# The localised Hartree–Fock and common-denominator exchange potentials

## Conventions and target

I use Hartree atomic units and a non-relativistic closed-shell determinant of $2N$ electrons with fixed nuclei. The spatial orbitals are real and orthonormal unless I say otherwise. Indices $i,j,k,l$ run over the $N$ occupied orbitals and $a$ over the unoccupied ones, continuum included. The density matrix and density **per spin** are

$$\gamma(\mathbf r,\mathbf r')=\sum_i\phi_i(\mathbf r)\phi_i(\mathbf r'),\qquad n(\mathbf r)=\gamma(\mathbf r,\mathbf r),$$

and I take $n>0$ wherever I divide by it. As an operator, $\gamma$ projects on the occupied space, and $Q=1-\gamma$ projects on the rest. The diagonal of $\gamma^2=\gamma$ reads

$$\int\gamma(\mathbf r,\mathbf r')^2\,d\mathbf r'=n(\mathbf r).\tag{1}$$

Let $w=1/|\mathbf r-\mathbf r'|$ and $h=-\tfrac12\nabla^2+v_{\rm ext}$, with $v_{\rm ext}$ local. The energy of the determinant, without nuclear repulsion, is

$$E=2\,\mathrm{Tr}(\gamma h)+\iint\left[2n(\mathbf r)n(\mathbf r')-\gamma(\mathbf r,\mathbf r')^2\right]w\,d\mathbf r\,d\mathbf r'.\tag{2}$$

The Hartree potential is $v_H=2\int w\,n\,d\mathbf r'$, and the exchange operator $\Sigma_x$ has the kernel $-\gamma(\mathbf r,\mathbf r')\,w$. The Fock operator and the exchange-only Kohn–Sham (KS) Hamiltonian are

$$F=h+v_H+\Sigma_x,\qquad h_s=h+v_H+v,$$

where $v$ is a real local potential. The $\phi$ are eigenfunctions of $h_s$ with eigenvalues $\varepsilon$. When both operators are built from the same $\gamma$, their difference is the real symmetric operator

$$D=h_s-F=v-\Sigma_x,\qquad D_{ij}=\langle i|v-\Sigma_x|j\rangle.\tag{3}$$

I define the Slater potential by

$$v_S(\mathbf r)=-\frac1{n(\mathbf r)}\int\gamma(\mathbf r,\mathbf r')^2\,w\,d\mathbf r',$$

and I take $v\phi_i$, $v_S\phi_i$ and $\Sigma_x\phi_i$ to be square-integrable. Inserting the kernel of $\Sigma_x$ gives $\sum_i\phi_i\,(\Sigma_x\phi_i)=n\,v_S$ at each point, so that

$$\sum_i\phi_i(\mathbf r)\,(D\phi_i)(\mathbf r)=n(\mathbf r)\,[v(\mathbf r)-v_S(\mathbf r)].\tag{4}$$

Both routes will arrive at a potential $v=v_x$ that satisfies

$$\boxed{v_x(\mathbf r)=v_S(\mathbf r)+\frac1{n(\mathbf r)}\sum_{i,j}\phi_i(\mathbf r)\phi_j(\mathbf r)\,\langle i|v_x-\Sigma_x|j\rangle}\tag{5}$$

## Route A: equal determinants

My premise is that the Hartree–Fock (HF) determinant and the exchange-only KS determinant of the system coincide. The method is to subtract the two sets of orbital equations.

**Relating the orbitals.** Two determinants coincide, up to sign, when their orbitals span the same space. The occupied canonical HF orbitals are therefore

$$\chi_k=\sum_i\phi_i\,U_{ik},$$

with $U$ an orthogonal $N\times N$ matrix. Since $UU^{\mathsf T}=1$, the two sets give the same $\gamma$, and hence the same $v_H$ and $\Sigma_x$. The Fock operator of the HF problem is then the $F$ of Eq. (3).

**The HF equations in the KS orbitals.** The canonical equations are $F\chi_k=e_k\chi_k$. I invert the mixing, $\phi_i=\sum_kU_{ik}\chi_k$, and apply $F$:

$$F\phi_i=\sum_kU_{ik}\,e_k\,\chi_k=\sum_j\phi_j\,f_{ji},\qquad f_{ji}=\sum_kU_{jk}\,e_k\,U_{ik}.$$

The premise does not require $U$ to be the identity, so I keep the off-diagonal elements of $f$.

**Subtraction.** I subtract this from the KS equation $h_s\phi_i=\varepsilon_i\phi_i$. The kinetic, external and Hartree terms cancel, leaving

$$D\phi_i=\sum_j\phi_j\,(\varepsilon_i\delta_{ji}-f_{ji}).$$

Projection on $\phi_j$ identifies the bracket as $D_{ji}$. This eliminates $U$ and both sets of eigenvalues:

$$(D\phi_i)(\mathbf r)=\sum_j\phi_j(\mathbf r)\,D_{ji},\qquad i=1,\dots,N.\tag{6}$$

In operator form Eq. (6) is $QD\gamma=0$: the difference between local and non-local exchange maps the occupied space into itself.

**Contraction.** Equation (6) imposes $N$ conditions at each point on the single function $v$. I multiply the $i$th condition by $\phi_i(\mathbf r)$ and sum over $i$. By Eq. (4),

$$n\,(v-v_S)=\sum_{i,j}\phi_i\phi_j\,D_{ij}.$$

Division by $n$ gives Eq. (5). Its solution is the **localised Hartree–Fock (LHF) potential**.

## Route B: linear response with one denominator

Here I make no reference to an HF solution. I ask that the energy (2) be stationary among determinants generated by local potentials, and I assume a gap, $\varepsilon_a>\varepsilon_i$ for every pair. For a given local KS potential, $v$ is defined as what remains after $v_{\rm ext}$ and $v_H$ are subtracted.

**Response of the projector.** I add a small local potential $\eta$ to $h_s$. To first order, $\gamma^2=\gamma$ gives $\delta\gamma=\gamma\,\delta\gamma+\delta\gamma\,\gamma$, so the occupied–occupied and unoccupied–unoccupied blocks of $\delta\gamma$ vanish. The condition $[h_s,\gamma]=0$ gives $[h_s,\delta\gamma]+[\eta,\gamma]=0$. Its element between $a$ and $i$ is

$$\delta\gamma_{ai}=\delta\gamma_{ia}=-\frac{\eta_{ai}}{\varepsilon_a-\varepsilon_i}.\tag{7}$$

No difference of two occupied eigenvalues appears, so degenerate occupied levels are allowed.

**Response of the energy.** Varying Eq. (2) term by term gives

$$\delta E=2\,\mathrm{Tr}\left[(h+v_H+\Sigma_x)\,\delta\gamma\right]=4\sum_{i,a}F_{ia}\,\delta\gamma_{ai}.$$

Because $h_s$ is diagonal in its own eigenfunctions, Eq. (3) gives $F_{ia}=-D_{ia}$. With Eq. (7),

$$\delta E=4\sum_{i,a}\frac{D_{ia}\,\eta_{ai}}{\varepsilon_a-\varepsilon_i}.\tag{8}$$

I insert $\eta_{ai}=\int\phi_a\,\eta\,\phi_i\,d\mathbf r$ and require $\delta E=0$ for arbitrary $\eta$. The result is the optimised effective potential (OEP) equation for exchange,

$$\sum_{i,a}\frac{\phi_i(\mathbf r)\phi_a(\mathbf r)\,D_{ai}}{\varepsilon_a-\varepsilon_i}=0.\tag{9}$$

**The common denominator.** I now replace every $\varepsilon_a-\varepsilon_i$ by one constant $\Delta>0$, independent of $i$, $a$ and $\mathbf r$. This is the **common energy denominator approximation (CEDA)**. The right side of Eq. (9) is zero, so $\Delta$ drops out:

$$G(\mathbf r)\equiv\sum_{i,a}\phi_i(\mathbf r)\phi_a(\mathbf r)\,D_{ai}=0.\tag{10}$$

**Closure.** The eigenfunctions of $h_s$ are complete, so $\sum_a|a\rangle\langle a|=1-\gamma$ and

$$\sum_a\phi_a\,D_{ai}=D\phi_i-\sum_j\phi_j\,D_{ji}.$$

I multiply by $\phi_i$, sum over $i$ and use Eq. (4):

$$G=n\,(v-v_S)-\sum_{i,j}\phi_i\phi_j\,D_{ij}.\tag{11}$$

Setting $G=0$ gives Eq. (5) again. The LHF and CEDA potentials thus obey the same equation. To conclude that they are the same function, I still need the solution to be unique.

## Properties of the common equation

### Unitary invariance

The double sum in Eq. (5) is the diagonal of the kernel of $\gamma D\gamma$. Written out, the equation becomes

$$n\,(v_x-v_S)(\mathbf r)=\int\gamma(\mathbf r,\mathbf r_1)^2\,v_x(\mathbf r_1)\,d\mathbf r_1+\iint\frac{\gamma(\mathbf r,\mathbf r_1)\,\gamma(\mathbf r_1,\mathbf r_2)\,\gamma(\mathbf r_2,\mathbf r)}{|\mathbf r_1-\mathbf r_2|}\,d\mathbf r_1d\mathbf r_2.$$

Every coefficient here, including $n$ and $v_S$, is built from $\gamma$. A unitary mixing of the occupied orbitals leaves $\gamma=\sum_i|i\rangle\langle i|$ unchanged, and so leaves the equation unchanged. If the mixing is complex, the double sum is to be read as $\sum_{ij}\phi_i(\mathbf r)D_{ij}\phi_j^*(\mathbf r)$, which is the same diagonal.

### A least-squares principle

At fixed $\gamma$, I measure the occupied–unoccupied block of $D$ for a trial potential $v$ by

$$S[v]=\sum_{i,a}\left|\langle i|v-\Sigma_x|a\rangle\right|^2=\mathrm{Tr}(\gamma DQD).$$

This functional is quadratic in $v$, so for a local change $\eta$ of any size

$$S[v+\eta]=S[v]+2\int\eta\,G\,d\mathbf r+\sum_{i,a}\eta_{ia}^2,$$

with $G$ given by Eq. (11). Closure turns the last term into $\int n\,\eta^2-\iint\gamma^2\,\eta(\mathbf r)\eta(\mathbf r')$. I use Eq. (1) for $n$ and symmetrise in the two points. At a solution of Eq. (5), where $G=0$, this gives

$$S[v_x+\eta]-S[v_x]=\frac12\iint\gamma(\mathbf r,\mathbf r')^2\,[\eta(\mathbf r)-\eta(\mathbf r')]^2\,d\mathbf r\,d\mathbf r'\ \ge 0.\tag{12}$$

A solution of Eq. (5) is therefore a global minimum of $S$. Conversely, at a minimum the linear term vanishes for every $\eta$, so a minimiser solves Eq. (5).

### Uniqueness and existence

I assume that $\gamma$ is connected: space cannot be split into two parts of non-zero measure with $\gamma(\mathbf r,\mathbf r')=0$ between them. Two solutions have the same $S$, so by Eq. (12) they differ by a constant. A constant is indeed free, since adding $c$ to $v_x$ adds $c\,\delta_{ij}$ to $D_{ij}$ and hence $c$ to both sides of Eq. (5). I fix it by

$$\sum_iD_{ii}=0,\qquad\text{that is,}\qquad\int n\,v_x\,d\mathbf r=\int n\,v_S\,d\mathbf r.\tag{13}$$

This condition is itself built from $\gamma$. With it, **the LHF and CEDA potentials are the same function, determined by $\gamma$ alone**.

To construct that function I take matrix elements of Eq. (5), which gives the finite linear system

$$D_{kl}-\sum_{i,j}M_{kl,ij}\,D_{ij}=\langle k|v_S-\Sigma_x|l\rangle,\qquad M_{kl,ij}=\int\frac{\phi_k\phi_l\phi_i\phi_j}{n}\,d\mathbf r.\tag{14}$$

The matrix $1-M$ is symmetric, and by the uniqueness argument its null space is spanned by $\delta_{ij}$. The right side is orthogonal to that vector, because $\sum_k\langle k|\Sigma_x|k\rangle=\int n\,v_S\,d\mathbf r$. A solution therefore exists for any such $\gamma$, whether or not the premise of route A holds.

### Reduction to KLI

Dropping the terms with $i\ne j$ from Eq. (5) gives the Krieger–Li–Iafrate (KLI) equation,

$$v_{\rm KLI}=v_S+\frac1n\sum_i\phi_i^2\,\langle i|v_{\rm KLI}-\Sigma_x|i\rangle.\tag{15}$$

Route B shows where the difference enters. For non-degenerate occupied levels I may add to Eq. (9) the sum

$$\sum_i\sum_{j\ne i}\frac{\phi_i\phi_j\,D_{ji}}{\varepsilon_j-\varepsilon_i}=0,$$

which vanishes because its numerator is symmetric and its denominator antisymmetric in $i$ and $j$. If I replace these denominators by $\Delta$ as well, the terms $ij$ and $ji$ add instead of cancelling. Equation (10) then becomes $G+\sum_{i\ne j}\phi_i\phi_jD_{ij}=0$, which by Eq. (11) is Eq. (15). Restricting the common denominator to occupied–unoccupied pairs preserves the cancellation.

## The equation for N₂

For N₂ I assume a closed-shell determinant of $D_{\infty h}$ symmetry with seven occupied spatial orbitals: three $\sigma_g$, two $\sigma_u$ and one $\pi_u$ pair. Its $\gamma$ is invariant under the point group. Uniqueness then forces $v_x$ to be invariant too, so $D$ commutes with the symmetry operations.

It follows that $D_{ij}$ vanishes between different symmetry species and is a multiple of the identity within the $\pi_u$ pair. The symmetric $\sigma_g$ block has six independent elements, the $\sigma_u$ block three and the $\pi_u$ block one. Equation (14) thus has ten unknowns before condition (13) is applied. KLI keeps the six distinct diagonal ones and omits three $\sigma_g$–$\sigma_g$ couplings and one $\sigma_u$–$\sigma_u$ coupling.

To see the effect of a rotation, I take one $\sigma_g$ and one $\sigma_u$ orbital and form the mirror-image pair $\phi_{L,R}=(\phi_g\pm\phi_u)/\sqrt2$. At fixed symmetric $v$, with $D_{gu}=0$,

$$D_{LL}=D_{RR}=\tfrac12(D_{gg}+D_{uu}),\qquad D_{LR}=\tfrac12(D_{gg}-D_{uu}).$$

The diagonal terms of this pair become

$$D_{LL}\phi_L^2+D_{RR}\phi_R^2=D_{gg}\phi_g^2+D_{uu}\phi_u^2-\tfrac12(D_{gg}-D_{uu})(\phi_g^2-\phi_u^2).$$

In Eq. (5) the off-diagonal term $2D_{LR}\phi_L\phi_R$ cancels the last term. Equation (15) lacks it, so the KLI potential changes under this rotation unless $D_{gg}=D_{uu}$.

### A numerical model

For numbers I use a one-dimensional model of a $\sigma_g,\sigma_u,\sigma_g$ triple in a homonuclear diatomic. All its parameters are assumed, and the values below belong to the model and not to N₂. Eight sites lie symmetrically about the origin with spacing $d$ = 0.8 bohr. Integrals become sums over sites, and the kinetic operator has $1/d^2$ on the diagonal and $-1/(2d^2)$ between neighbours. The interaction and the total KS potential are

$$w=\frac1{\sqrt{(x-x')^2+b^2}},\qquad v_s(x)=-\sum_\pm\frac{A}{\sqrt{(x\pm X)^2+b^2}},$$

with $b$ = 1.0 bohr, $X$ = 1.0 bohr and $A$ = 3.0 hartree bohr. I occupy the three lowest orbitals, which are even, odd and even. I define $v_{\rm ext}=v_s-v_H-v_x$, which makes these orbitals self-consistent with Eq. (5).

Solving Eq. (14) with condition (13) gives, in hartree, $D_{11}$ = 0.0833, $D_{22}$ = 0.00167, $D_{33}$ = −0.0849 and $|D_{13}|$ = 0.0195. The table lists the potentials in hartree on the right half of the chain, all evaluated with the same $\gamma$ and with the constant fixed as in Eq. (13). "Rotated" means that orbitals 1 and 2 are replaced by $\phi_L$ and $\phi_R$.

| $x$ (bohr) | $v_S$ | $v_x$ | $v_x$, rotated | KLI | KLI, rotated |
|---|---|---|---|---|---|
| 0.4 | -0.8798 | -0.8370 | -0.8370 | -0.8551 | -0.8694 |
| 1.2 | -0.9099 | -0.9233 | -0.9233 | -0.9119 | -0.9028 |
| 2.0 | -0.7580 | -0.8145 | -0.8145 | -0.8036 | -0.7949 |
| 2.8 | -0.5341 | -0.6038 | -0.6038 | -0.5950 | -0.5881 |

The rotation leaves $v_x$ unchanged and alters the KLI potential. In hartree², $S$ is 0.00313 for $v_x$, 0.00330 for KLI, 0.00368 for rotated KLI and 0.00480 for the Slater potential. The first value is the smallest, as Eq. (12) requires.

The least-squares principle of Eq. (12) can be followed along the line $v_x+t\,(v-v_x)$, which runs from $v_x$ at $t=0$ to a trial potential $v$ at $t=1$. I plot $S$ along this line at the fixed $\gamma$ of the model, taking for $v$ the Slater, KLI and rotated KLI potentials. All three parabolas have their minimum at $v_x$, where $S$ = 0.00313 hartree² is still positive.

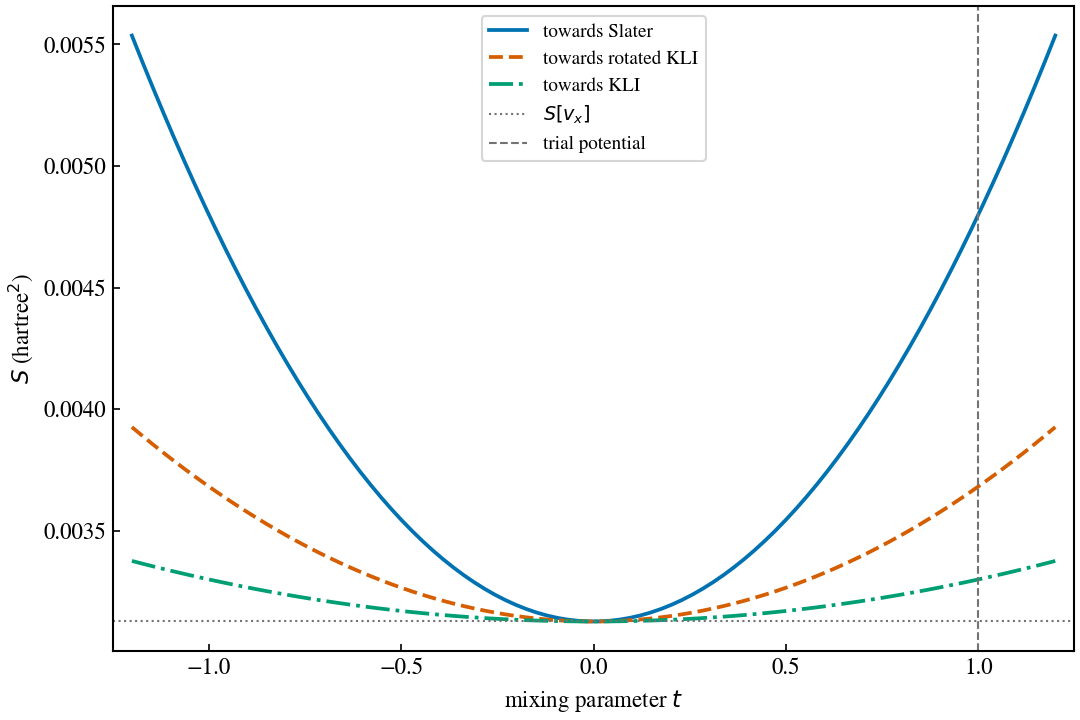

## What each route assumes

**Shared premises.** Both routes use a closed-shell single determinant, so that $\gamma$ is a projector, and a local multiplicative KS potential with no correlation term. Both divide by $n$. Identifying their solutions requires a connected $\gamma$ and the same choice of the additive constant.

**Route A** assumes that the HF and KS determinants coincide. It uses neither unoccupied orbitals nor a gap, and it makes no replacement after its premise. That premise implies $QD\gamma=0$, or $S=0$, whereas Eq. (5) retains one contraction of Eq. (6) and states that $S$ is at its minimum. The premise is thus sufficient for Eq. (5), but a solution of Eq. (5) need not satisfy it.

For $N=1$, the relation $\Sigma_x\phi_1=v_S\phi_1$ gives $v_x=v_S=-v_H/2$ and $S=0$, so the KS orbital solves the HF equation. In the three-orbital model the minimum of $S$ is positive. No local potential satisfies Eq. (6) for that $\gamma$, although Eq. (5) has a solution.

**Route B** assumes a gap, a complete set of KS eigenfunctions, first-order response and stationarity of the energy under local changes of the potential. It does not assume that the determinant solves the HF equations. Its approximation is the replacement of the weights $1/(\varepsilon_a-\varepsilon_i)$ by one constant, whose value is not needed.

After that replacement the energy need not be stationary. In the model the occupied–unoccupied differences run from 0.682 to 3.94 hartree. For $\eta=\lambda x^2$, Eq. (8) evaluated with $v_x$ gives $dE/d\lambda$ = −0.0465 in atomic units. This is not zero, so the model's $v_x$ does not solve the OEP equation.

**Relation between the premises.** If the premise of route A holds, every $D_{ia}$ vanishes and Eq. (9) is satisfied term by term, whatever the denominators. The replacement made in route B then has no effect, and the LHF, CEDA and OEP equations share a solution. If instead all pairs with $D_{ia}\ne0$ have the same energy difference, Eqs. (9) and (10) coincide without $S$ having to vanish. When neither condition holds, Eq. (5) still defines the local potential that minimises $S$ for the given $\gamma$.